# Power laws linking gate current and hot-carrier lifetime to substrate current

## Statement

An n-channel MOSFET operates in saturation. Let $I_d$, $I_{sub}$ and $I_g$ be the magnitudes of its drain, substrate and gate currents, $W$ its width, and $\tau$ the stress time after which the interface-trap density has grown by a fixed amount. Under the premises below,

$$\frac{I_g}{I_d}=C_g\left(\frac{I_{sub}}{C_i I_d}\right)^{\Phi_b/\Phi_i},\qquad
\frac{\tau I_d}{W}=D_c\left(\frac{I_{sub}}{C_i I_d}\right)^{-\Phi_{it}/\Phi_i}.$$

Here $\Phi_i$, $\Phi_b$ and $\Phi_{it}$ are the electron energies required for impact ionisation, for injection into the gate oxide and for creation of an interface trap. The quantities $C_i$, $C_g$ and $D_c$ do not depend on bias. In terms of the drain voltage,

$$\ln\frac{\tau I_d}{W D_c}=\frac{\Phi_{it}\,\ell}{q\lambda}\,\frac{1}{V_d-V_{dsat}},$$

where $\lambda$ is the mean free path and $\ell$ the length of the high-field region. If $I_d/W$ is also the same at all compared biases, $\ln\tau$ itself is linear in $1/(V_d-V_{dsat})$.

## Conventions and premises

The elementary charge $q$ is positive, voltages are referred to the source, and electron energies are kinetic energies measured from the conduction-band edge. The field $E_m$ denotes a magnitude.

1. **Field.** The voltage $V_d-V_{dsat}$ drops across a region of fixed length $\ell$ at the drain end of the current path, which may extend into the lightly doped drain (LDD). The field in this region is uniform. Ohmic drops outside it are not included in the model.
2. **Transport.** Electrons enter the region with zero kinetic energy and move towards the drain. Collisions are independent events with constant probability $ds/\lambda$ in each path element $ds$. Each collision resets the kinetic energy to zero.
3. **Primary current.** The rate at which electrons enter the region is $I_d/q$. Secondary electrons are not counted as further primaries.
4. **Ionisation and injection.** Electrons that reach the drain end of the region with energy at least $\Phi_i$ deliver on average $C_i$ holes each to the substrate. Those that reach it with energy at least $\Phi_b$ deliver on average $C_g$ electrons each to the gate. For the gate-current law, the compared biases have the same oxide field at the injection point, and $\Phi_b$ and $C_g$ are constant among them.
5. **Damage.** The increase of trap density is $\Delta N_{it}=f(D)$. The dose $D$ is the charge per unit width carried to the drain end by electrons with energy at least $\Phi_{it}$. The function $f$ is continuous, strictly increasing and independent of bias, with $f(0)=0$. The lifetime criterion is a fixed value $\Delta N_c>0$ within the range of $f$.
6. **Available energy.** Each threshold $\Phi$ used at a given bias satisfies $\Phi\le q(V_d-V_{dsat})$.

## Proof

### Step 1: the peak field

A uniform field over the length $\ell$ gives, by premise 1,

$$E_m=\frac{V_d-V_{dsat}}{\ell}.$$

An electron that travels a distance $s$ without collision gains the energy $qE_ms$. It therefore reaches the energy $\Phi$ after the collision-free distance

$$d=\frac{\Phi}{qE_m}.$$

Premise 6 is equivalent to $d\le\ell$, so this distance fits inside the region.

### Step 2: the fraction of electrons above a threshold

Let $S(s)$ be the probability of travelling a distance $s$ without collision. Premise 2 gives

$$\frac{dS}{ds}=-\frac{S}{\lambda},\qquad S(0)=1,\qquad S(s)=e^{-s/\lambda}.$$

An electron at the drain end, $y=\ell$, has energy at least $\Phi$ in two mutually exclusive cases. Either it has had no collision in the region, or its last collision took place at some $y\le\ell-d$. The probability of a collision in $dy$ is $dy/\lambda$, and the probability of no later collision is $e^{-(\ell-y)/\lambda}$. Adding the two cases gives

$$P(\Phi)=e^{-\ell/\lambda}+\int_0^{\ell-d}\frac{1}{\lambda}e^{-(\ell-y)/\lambda}\,dy.$$

The integral equals $e^{-d/\lambda}-e^{-\ell/\lambda}$. The terms containing $\ell$ cancel, and

$$P(\Phi)=e^{-d/\lambda}=\exp\left(-\frac{\Phi}{q\lambda E_m}\right).$$

The same function thus applies to all three thresholds.

### Step 3: the two currents

Multiplying the primary current by the fraction above threshold and by the yield in premise 4 gives

$$I_{sub}=C_iI_d\exp\left(-\frac{\Phi_i}{q\lambda E_m}\right),\qquad
I_g=C_gI_d\exp\left(-\frac{\Phi_b}{q\lambda E_m}\right).$$

### Step 4: the lifetime

At constant bias, the dose after time $t$ is

$$D(t)=t\,\frac{I_d}{W}\exp\left(-\frac{\Phi_{it}}{q\lambda E_m}\right).$$

Since $f$ is strictly increasing, the criterion $f(D)=\Delta N_c$ has one solution, $D=D_c$. This value does not depend on bias because neither $f$ nor $\Delta N_c$ does. Setting $D(\tau)=D_c$ gives

$$\frac{\tau I_d}{W}=D_c\exp\left(\frac{\Phi_{it}}{q\lambda E_m}\right).$$

For the particular law $f(D)=(KD)^n$ with $K,n>0$, the critical dose is $D_c=(\Delta N_c)^{1/n}/K$. The time exponent $n$ enters $D_c$ but not the dependence on field.

### Step 5: elimination of the field

Define $u=1/(q\lambda E_m)$. The substrate-current equation becomes

$$\ln\frac{I_{sub}}{C_iI_d}=-\Phi_i u,
\qquad
u=-\frac{1}{\Phi_i}\ln\frac{I_{sub}}{C_iI_d}.$$

Insert this $u$ into the gate-current equation:

$$\frac{I_g}{I_d}=C_ge^{-\Phi_bu}
=C_g\exp\left(\frac{\Phi_b}{\Phi_i}\ln\frac{I_{sub}}{C_iI_d}\right)
=C_g\left(\frac{I_{sub}}{C_iI_d}\right)^{\Phi_b/\Phi_i}.$$

Insert it also into the lifetime equation:

$$\frac{\tau I_d}{W}=D_ce^{\Phi_{it}u}
=D_c\left(\frac{I_{sub}}{C_iI_d}\right)^{-\Phi_{it}/\Phi_i}.$$

These are the stated power laws. With $m=\Phi_{it}/\Phi_i$, the second one reads

$$\tau=D_cC_i^{\,m}\,W\,I_d^{\,m-1}I_{sub}^{-m}.$$

Hence $\tau$ is proportional to $I_{sub}^{-m}$ when $I_d$ and $W$ are fixed. When $I_d$ changes between biases, the factor $I_d^{\,m-1}$ must be retained.

### Step 6: the voltage law

Substituting $E_m=(V_d-V_{dsat})/\ell$ into the lifetime equation and taking the logarithm gives the stated line in $1/(V_d-V_{dsat})$. The same substitution in the substrate current gives

$$\ln\frac{I_{sub}}{I_d}=\ln C_i-\frac{B}{V_d-V_{dsat}},\qquad
B=\frac{\Phi_i\ell}{q\lambda}.$$

The slope of the lifetime line is therefore $\Phi_{it}\ell/(q\lambda)=mB$. This completes the proof.

### Step 7: extrapolation to a required lifetime

Let two stresses 1 and 2 have equal $I_d$ and equal $V_{dsat}$, and write $v_k=V_{d,k}-V_{dsat}$. Subtracting their substrate-current equations eliminates $C_i$:

$$B=\frac{\ln(I_{sub,1}/I_{sub,2})}{1/v_2-1/v_1}.$$

Let $\tau_1$ be the lifetime at stress 1 and $\tau_*$ the required lifetime at the same $I_d$, $W$ and $V_{dsat}$. Subtracting the two lifetime equations eliminates $D_c$:

$$\ln\frac{\tau_*}{\tau_1}=mB\left(\frac{1}{v_*}-\frac{1}{v_1}\right).$$

The corresponding drain voltage is

$$V_*=V_{dsat}+\left[\frac{1}{v_1}+\frac{1}{mB}\ln\frac{\tau_*}{\tau_1}\right]^{-1}.$$

## Illustration: ten-year voltage of an LDD silicon nMOSFET

Consider a model LDD silicon nMOSFET with channel length 500 nm at 300 K. The gate voltage is fixed. The model takes $I_d=$ 1.5 × 10⁻³ A at every drain voltage considered and an assumed $V_{dsat}$ of 1.0 V.

The assumed thresholds are $\Phi_i=$ 1.3 eV, $\Phi_b=$ 3.2 eV and $\Phi_{it}=$ 3.7 eV. The compiled band gap of silicon at this temperature is 1.12 eV (Wing 2021). The assumed $\Phi_i$ exceeds it, so an electron at the ionisation threshold has enough energy to create a pair.

**Exponents.** The lifetime exponent is $m=\Phi_{it}/\Phi_i=$ 2.85, and the gate-current exponent is $\Phi_b/\Phi_i=$ 2.46. A tenfold reduction of $I_{sub}/I_d$ multiplies $\tau I_d/W$ by 702. Among biases with equal oxide field at the injection point, it divides $I_g/I_d$ by 289.

**Substrate-current slope.** The model readings at the two stresses are $I_{sub,1}=$ 7.5 × 10⁻⁶ A at 7.0 V and $I_{sub,2}=$ 2.7 × 10⁻⁶ A at 6.0 V. They give $B=$ 30.6 V and $C_i=$ 0.827. The slope of $\ln\tau$ against $1/(V_d-V_{dsat})$ is $mB=$ 87.2 V. With an assumed mean free path of 8 nm, the region length is $\ell=q\lambda B/\Phi_i=$ 189 nm, which is shorter than the channel.

**Lifetime.** The model reading at stress 1 is $\tau_1=$ 2.0 × 10⁵ s. The power law then gives 3.66 × 10⁶ s at stress 2. Ten years of 365.25 days each, with 86400 s per day, are $\tau_*=$ 3.16 × 10⁸ s. The extrapolation formula gives

$V_*-V_{dsat}=$ 3.98 V, hence **$V_*=$ 4.98 V**.

| Point | $V_d$ (V) | $I_{sub}/I_d$ | $\tau$ (s) |
|---|---:|---:|---:|
| Stress 1 | 7.0 | 0.00500 | 2.0 × 10⁵ |
| Stress 2 | 6.0 | 0.00180 | 3.66 × 10⁶ |
| Ten-year point | 4.98 | 3.76 × 10⁻⁴ | 3.16 × 10⁸ |

The ten-year substrate current is 5.64 × 10⁻⁷ A. At this point $q(V_*-V_{dsat})$ exceeds $\Phi_{it}$, the largest threshold. Both stresses have a larger $V_d-V_{dsat}$, so premise 6 is satisfied at all three points. The ten-year voltage is a result of this model and its assumed parameters.

Compared with the required ten years, the model lifetime is longer below $V_*=$ 4.98 V and shorter above it. The plot shows $\tau$ on a logarithmic scale against $V_d$, extrapolated from the reading at stress 1 with $I_d=$ 1.5 × 10⁻³ A, $V_{dsat}=$ 1.0 V and $W$ held fixed. The curve steepens towards low drain voltage, because $\ln\tau$ is linear in $1/(V_d-V_{dsat})$ and not in $V_d$.

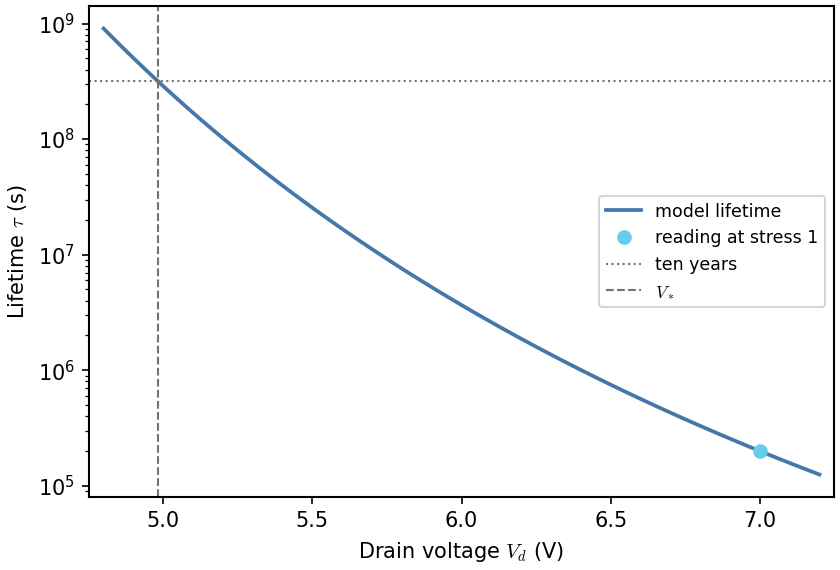

